Dear colleague,

You asked when a liquid held together by dispersion forces beads up on a dielectric film. One oscillator per molecule is enough to answer in closed form. The liquid $l$ and film $s$ below are model materials.

**One pair.** Give each molecule an isotropic charged oscillator of frequency $\omega$, the same in both materials, and polarizability volume $a_i$. At separation $r$, the non-retarded dipole coupling splits each direction into two modes,

$$\omega_\pm=\omega\sqrt{1\pm kg},\qquad g=\frac{\sqrt{a_ia_j}}{r^3},\qquad k=-2,1,1 .$$

For small $g$, the shift in zero-point energy summed over the three directions is, to leading order,

$$\Delta E=-\tfrac34\hbar\omega\,g^2=-\frac{C_{ij}}{r^6},\qquad C_{ij}=\tfrac34\hbar\omega\,a_ia_j .$$

Hence $C_{sl}=\sqrt{C_{ss}C_{ll}}$: the geometric mean follows from the shared frequency.

**Two bodies.** I take this leading term for every pair, add the pairs, and treat the bodies as uniform half-spaces with number densities $n_i$. Across a gap $D$, the energy per area is

$$-\frac{A_{ij}}{12\pi D^2},\qquad A_{ij}=\pi^2n_in_jC_{ij}=\tfrac{3\pi^2}{4}\hbar\omega\,x_ix_j,\qquad x_i=n_ia_i .$$

Let contact mean $D=D_0$ for all pairings. Separation to infinity then costs $W_{ij}=A_{ij}/(12\pi D_0^2)$. Cleaving one material makes two faces, so $W_{ii}=2\gamma_i$ and

$$\gamma_i=\frac{A_{ii}}{24\pi D_0^2},\qquad W_{sl}=2\sqrt{\gamma_s\gamma_l}.$$

Joining two unlike faces returns $W_{sl}$:

$$\gamma_{sl}=\gamma_s+\gamma_l-W_{sl}=\left(\sqrt{\gamma_s}-\sqrt{\gamma_l}\right)^2 .$$

Here I identify surface tensions with these energies, leaving out entropy and molecular rearrangement.

**The drop.** On a flat, rigid film with no adsorbed layer, Young's equation $\gamma_s=\gamma_{sl}+\gamma_l\cos\theta$, with $\theta$ measured through the liquid, gives

$$\cos\theta=2\sqrt{\frac{\gamma_s}{\gamma_l}}-1=\frac{2x_s}{x_l}-1\qquad(x_s\le x_l).$$

The frequency and the cut-off cancel. If $x_s\ge x_l$, then $W_{sl}\ge2\gamma_l$, so $\gamma_s\ge\gamma_{sl}+\gamma_l$ and the liquid spreads.

**Numbers.** I assume $\hbar\omega=$ 12 eV, $D_0=$ 0.165 nm, $x_l=$ 0.07 and $x_s=$ 0.06. These give $A_{ll}=$ 0.435 eV and $A_{ss}=$ 0.320 eV, hence $\gamma_l=$ 0.0340 J/m² and $\gamma_s=$ 0.0250 J/m².

The general statement takes $A_{sl}=\sqrt{A_{ss}A_{ll}}$ and a common $D_0$ as premises. The model derives the first and shares the second. Its column below starts from $A_{sl}$ as computed from the oscillators; the other uses the two surface energies.

| Quantity | Oscillator model | General statement |
|---|---:|---:|
| $W_{sl}$ (J/m²) | 0.0582 | 0.0582 |
| $\gamma_{sl}$ (J/m²) | 6.93 × 10⁻⁴ | 6.93 × 10⁻⁴ |
| $\cos\theta$ | 0.714 | 0.714 |

The angle is 44.4°. The columns agree because $\gamma_s/\gamma_l=(x_s/x_l)^2$ in this model. To make the drop bead up more, lower the film's polarizability per volume relative to the liquid's.

How does the contact angle respond as the film's polarizability per volume is lowered? The plot shows $\theta$ against $x_s/x_l$ for any shared $\omega$ and $D_0$, since both cancel, with the film of the table marked. The liquid spreads for $x_s/x_l\ge1$; below that the angle rises steeply at first, reaches 90° at $x_s/x_l=1/2$, and approaches 180° as the ratio goes to zero.

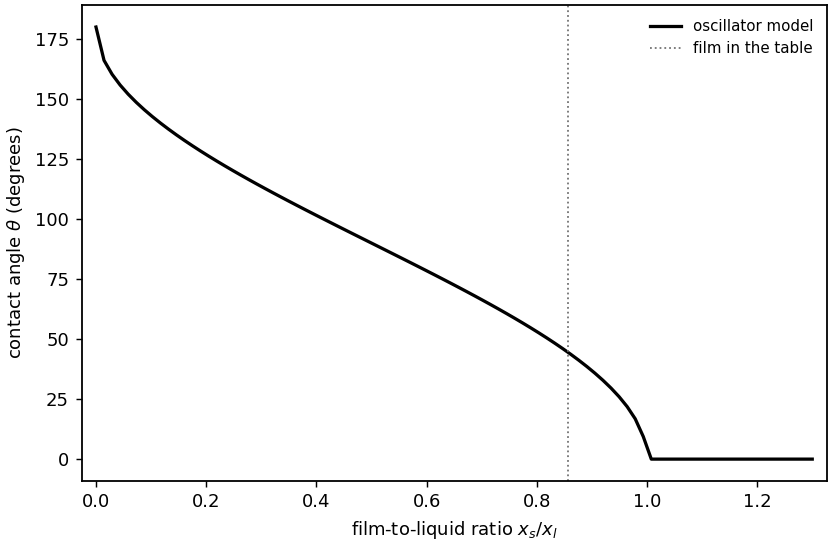

